Pauli Completeness, the Dirac Exchange Operator and the Singlet–Triplet Gap of a Double Quantum Dot

Two electrons in neighbouring quantum dots have a four-dimensional spin space. One algebraic identity of the Pauli matrices turns the scalar product of the two spins into the operator that swaps them. From this follow the singlet and triplet projectors, the form of the exchange Hamiltonian and the duration of a SWAP gate. The Heitler–London model then supplies the exchange energy.

1. Premises and conventions

The Pauli matrices in the basis ↑, ↓ are

σx = [[0, 1], [1, 0]], σy = [[0, −i], [i, 0]], σz = [[1, 0], [0, −1]].

The index i runs over x, y, z. The indices a, b, c, d run over ↑ and ↓, and δ is the Kronecker delta. The matrices obey

σi σj = δij 1 + i Σk εijk σk. (1)

The spin operator S = σ/2 is dimensionless, so the angular momentum is ħS. For two spins, σ1 acts on the first factor and σ2 on the second:

σ1·σ2 = Σi σi ⊗ σi, S1·S2 = (σ1·σ2)/4.

2. The completeness relation

Each Pauli matrix has trace zero. Taking the trace of (1) therefore gives

Tr(σi σj) = 2δij, Tr(σi) = 0, Tr(1) = 2. (2)

The four matrices 1, σx, σy, σz are thus mutually orthogonal under the trace product and hence linearly independent. The space of complex 2×2 matrices has dimension four, so they form a basis. Any 2×2 matrix M can be written as

M = m0 1 + Σi mi σi.

Taking the trace gives m0 = Tr(M)/2. Multiplying by σj before taking the trace gives mj = Tr(Mσj)/2. Therefore

M = ½ [Tr(M) 1 + Σi Tr(Mσi) σi]. (3)

Now write (3) in components, using Tr(M) = Σcd Mdc δcd and Tr(Mσi) = Σcd Mdc (σi)cd:

Mab = ½ Σcd Mdc [δab δcd + Σi (σi)ab (σi)cd].

The left side is also Σcd Mdc δad δbc. Since M is arbitrary, the coefficients of each Mdc must agree:

δad δbc = ½ [δab δcd + Σi (σi)ab (σi)cd].

Solving for the sum gives the completeness relation:

Σi (σi)ab (σi)cd = 2δad δbc − δab δcd. (4)

Multiplying (4) by Mbc and summing over b and c gives an equivalent matrix form:

Σi σi M σi = 2 Tr(M) 1 − M. (5)

For M = 1 this reads Σi σi² = 3·1, in agreement with σi² = 1.

3. The exchange operator

Define the spin exchange operator P12 by its action on product states:

P12 |b d⟩ = |d b⟩.

The first label belongs to spin 1 and the second to spin 2. Its matrix elements are

⟨a c|P12|b d⟩ = ⟨a c|d b⟩ = δad δbc.

The matrix elements of the scalar product follow from (4):

⟨a c|σ1·σ2|b d⟩ = Σi (σi)ab (σi)cd = 2δad δbc − δab δcd.

The last term is the matrix element of the identity, because ⟨a c|b d⟩ = δab δcd. Hence σ1·σ2 = 2P12 − 1, or

P12 = ½ (1 + σ1·σ2) = ½ + 2 S1·S2. (6)

This is the Dirac exchange operator for two spins one-half.

4. Singlet and triplet projectors

Two successive swaps restore every product state, so P12² = 1 and the eigenvalues of P12 are +1 and −1. The operators

Π− = ½ (1 − P12), Π+ = ½ (1 + P12)

satisfy Π±² = Π±, Π+Π− = 0 and Π+ + Π− = 1. They project on the antisymmetric and symmetric spin states.

The trace of a projector is the dimension of the space on which it projects. The product states ↑↑ and ↓↓ each contribute 1 to Tr(P12), while ↑↓ and ↓↑ contribute 0. So Tr(P12) = 2, and

Tr(Π−) = (4 − 2)/2 = 1, Tr(Π+) = (4 + 2)/2 = 3.

To identify the total spin, use S1² = S2² = 3/4:

(S1 + S2)² = 3/2 + 2 S1·S2 = 1 + P12.

The eigenvalue is 0 for P12 = −1 and 2 for P12 = +1. Since the eigenvalues of (S1 + S2)² have the form S(S + 1), the antisymmetric state is the singlet with S = 0. The three symmetric states are the triplet with S = 1. Inserting (6) into the projectors gives

Πsinglet = ¼ − S1·S2, Πtriplet = ¾ + S1·S2. (7)

Consequently S1·S2 equals −3/4 in the singlet and +1/4 in the triplet.

5. From an energy gap to a SWAP gate

Let a spin Hamiltonian have energy ES in the singlet and the common energy ET in the triplet. Then (7) gives

H = ES Πsinglet + ET Πtriplet
= (ES + 3ET)/4 + J S1·S2, J = ET − ES. (8)

With this sign convention, positive J places the singlet below the triplet. The constant in (8) contributes a common phase to the time evolution and is dropped from here on.

For constant J acting during a time t, set θ = Jt/ħ. Equation (6) gives S1·S2 = P12/2 − 1/4, so

U(θ) = exp(−iθ S1·S2) = exp(iθ/4) exp(−iθP12/2).

In the power series of the last exponential, even powers of P12 equal 1 and odd powers equal P12. The even terms sum to a cosine and the odd terms to a sine:

U(θ) = exp(iθ/4) [cos(θ/2) − i P12 sin(θ/2)]. (9)

At θ = π the cosine vanishes and the sine equals 1. Since −i = exp(−iπ/2),

U(π) = exp(−iπ/4) P12. (10)

The evolution is therefore a SWAP up to a common phase at

tSWAP = πħ/J for J > 0. (11)

In units with ħ = 1 this is the condition Jt = π. Because U(π/2)² = U(π), half this time produces a square root of SWAP, up to a phase.

6. Heitler–London states of two dots

Consider two electrons in a two-dimensional semiconductor layer. The Hamiltonian is H = h(1) + h(2) + V12, where h is the one-electron part and V12 is the Coulomb repulsion. Neither part contains spin operators. Let L and R be real, normalised orbitals centred on the left and right dots, with overlap s = ⟨L|R⟩ and 0 < s < 1.

The Heitler–London model places one electron in each orbital. The Pauli principle requires the complete wave function to change sign when both electrons are exchanged. The antisymmetric singlet spin state therefore goes with the symmetric orbital function, and the triplet goes with the antisymmetric one:

ψ± = [L(1)R(2) ± R(1)L(2)] / √(2(1 ± s²)),

where + belongs to the singlet and − to the triplet. The normalisation follows from ⟨LR|RL⟩ = s². Define

D = ⟨LR|H|LR⟩, X = ⟨LR|H|RL⟩.

The reflected products have the same matrix elements because H is symmetric under exchange of the electrons. Hence

ES = (D + X)/(1 + s²), ET = (D − X)/(1 − s²).

Matrix elements of H between singlet and triplet vanish, since H leaves the orthogonal spin states unchanged. Projected on these four states, H thus has the form (8). Its exchange energy is

J = [(D − X)(1 + s²) − (D + X)(1 − s²)]/(1 − s⁴)
= 2(s²D − X)/(1 − s⁴). (12)

The operator P12 also swaps the spins attached to the dots. A state with spin α on the left and β on the right is proportional to

L(1)R(2)|αβ⟩ − R(1)L(2)|βα⟩.

Applying P12 to the spin factors gives

L(1)R(2)|βα⟩ − R(1)L(2)|αβ⟩,

which is the corresponding state with β on the left and α on the right.

7. A double-dot potential and its one-electron integrals

Take an isotropic effective mass m, zero magnetic field and no spin–orbit coupling. Let the dot centres lie at x = −a and x = +a, and let the confinement potential be

V(x, y) = ½ mω² [(x² − a²)²/(4a²) + y²].

Near each minimum its quadratic part is that of an oscillator with angular frequency ω. Measure lengths in ℓ = √(ħ/(mω)) and energies in ħω, and set d = a/ℓ. From here until the final formula for J, x and y denote the scaled coordinates, and D, X and h are scaled energies. Then

h = −½(∂x² + ∂y²) + ½[(x² − d²)²/(4d²) + y²].

Choose the oscillator ground states at the two minima:

R = π^(−1/2) exp{−[(x − d)² + y²]/2},
L = π^(−1/2) exp{−[(x + d)² + y²]/2}.

Their product is LR = exp(−d²) π^(−1) exp(−x² − y²). Its integral gives the overlap

s = exp(−d²). (13)

To evaluate h, split off the oscillator centred on R. That oscillator has ground-state energy 1 in two dimensions, so

hR = R + WR, W = ½[(x² − d²)²/(4d²) − (x − d)²].

For ⟨R|W|R⟩, set u = x − d. Then x² − d² = u(u + 2d), and

W = ½[u⁴/(4d²) + u³/d].

The density R² has ⟨u³⟩ = 0 and ⟨u⁴⟩ = 3/4. Therefore

⟨R|h|R⟩ = 1 + 3/(32d²). (14)

Reflection symmetry gives the same value for L. For the mixed element, the product LR equals s times a normalised Gaussian density centred at x = 0, with ⟨x⟩ = 0, ⟨x²⟩ = 1/2 and ⟨x⁴⟩ = 3/4. Hence

⟨L|h|R⟩/s = 1 + ½[(3/4 − d² + d⁴)/(4d²) − 1/2 − d²]
= 1 + 3/(32d²) − (3/8)(1 + d²). (15)

Subtracting (15) from (14) leaves

⟨R|h|R⟩ − ⟨L|h|R⟩/s = (3/8)(1 + d²). (16)

8. The Coulomb integrals

With relative permittivity κ, the repulsion in units of ħω is λ/r, where r is the scaled electron separation and

λ = e²/(4πε0 κ ℓ ħω).

In D, the two electron densities are Gaussians with variance 1/2 per coordinate and centres separated by 2d. The separation vector is therefore Gaussian with variance 1 per coordinate and mean length b = 2d along x. In X, the two factors LR give s² times a pair of densities with the same centre, so b = 0. Both cases require

F(b) = (1/2π) ∫0^2π dθ ∫0^∞ dr exp[−(r² + b² − 2br cos θ)/2].

The factor r of the area element has cancelled the 1/r of the repulsion. The directions θ and θ + π together cover one full line, so the integral can be taken over −∞ < r < ∞ and 0 < θ < π. Completing the square in r gives

F(b) = (1/2π) √(2π) exp(−b²/2) ∫0^π exp(½b² cos²θ) dθ.

Use cos²θ = (1 + cos 2θ)/2 and the integral definition of the modified Bessel function, I0(z) = (1/π) ∫0^π exp(z cos φ) dφ. The result is

F(b) = √(π/2) exp(−b²/4) I0(b²/4). (17)

Thus F(2d) = √(π/2) exp(−d²) I0(d²) and F(0) = √(π/2).

9. The exchange energy

The matrix elements are now

D = 2⟨R|h|R⟩ + λF(2d),
X = 2s⟨L|h|R⟩ + λs²F(0).

The factor 2 in X arises because either electron can carry h while the other contributes the overlap s. Let C = λ√(π/2). Equations (16) and (17) give

s²D − X = s² {¾(1 + d²) − C[1 − exp(−d²) I0(d²)]}.

From (13), 2s²/(1 − s⁴) = 2/(s⁻² − s²) = 1/sinh(2d²). Substitution into (12) and restoration of the energy unit give

J = [ħω/sinh(2d²)] {¾(1 + d²) − C[1 − exp(−d²) I0(d²)]}. (18)

The first term in braces comes from the one-electron energy and favours the singlet. The second comes from the Coulomb energy and favours the triplet, since I0(d²) < exp(d²) for d > 0. Equation (18) holds for the stated potential, orbitals and Heitler–London state space.

10. Numerical illustration: gap and SWAP time

Consider a model semiconductor double dot with assumed effective mass 0.07 me, assumed relative permittivity 13, assumed confinement energy ħω = 4 meV and assumed half-separation a = 20 nm. Here me is the free-electron mass.

The oscillator length is ℓ = 16.5 nm, which gives d = 1.21 and an overlap s = 0.230. The Coulomb parameter is C = 2.10.

The two contributions inside the braces of (18) are

one-electron term: 1.85,
Coulomb term: −1.32.

Their sum is positive, so the singlet lies below the triplet. Multiplication by ħω/sinh(2d²) gives

J = ET − ES = 0.225 meV.

As a check, the matrix elements can be integrated numerically and the energies found from the 2×2 eigenvalue problem in the non-orthogonal products L(1)R(2) and R(1)L(2). The resulting gap is 0.225 meV, in agreement with (18).

The plot below shows J from (18) and the magnitudes of its two contributions, each including the prefactor ħω/sinh(2d²), against the half-separation a, with ħω = 4 meV, effective mass 0.07 me and κ = 13 held fixed. The one-electron contribution exceeds the Coulomb contribution throughout this range, so J stays positive. It nevertheless falls by more than two orders of magnitude as the dots are moved apart.

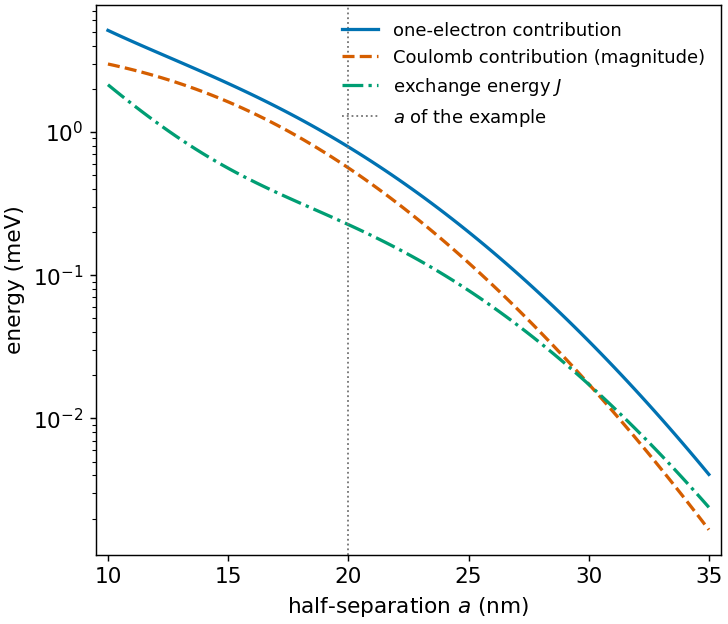

By (8), the singlet is shifted by −3J/4 = −0.169 meV and each triplet state by +J/4 = 0.0563 meV from their weighted mean energy. If this exchange coupling acts at constant strength, (11) gives

tSWAP = πħ/J = 9.18 ps.

After half that time, 4.59 ps, the evolution is a square root of SWAP up to a phase. These values belong to the model with the assumed parameters.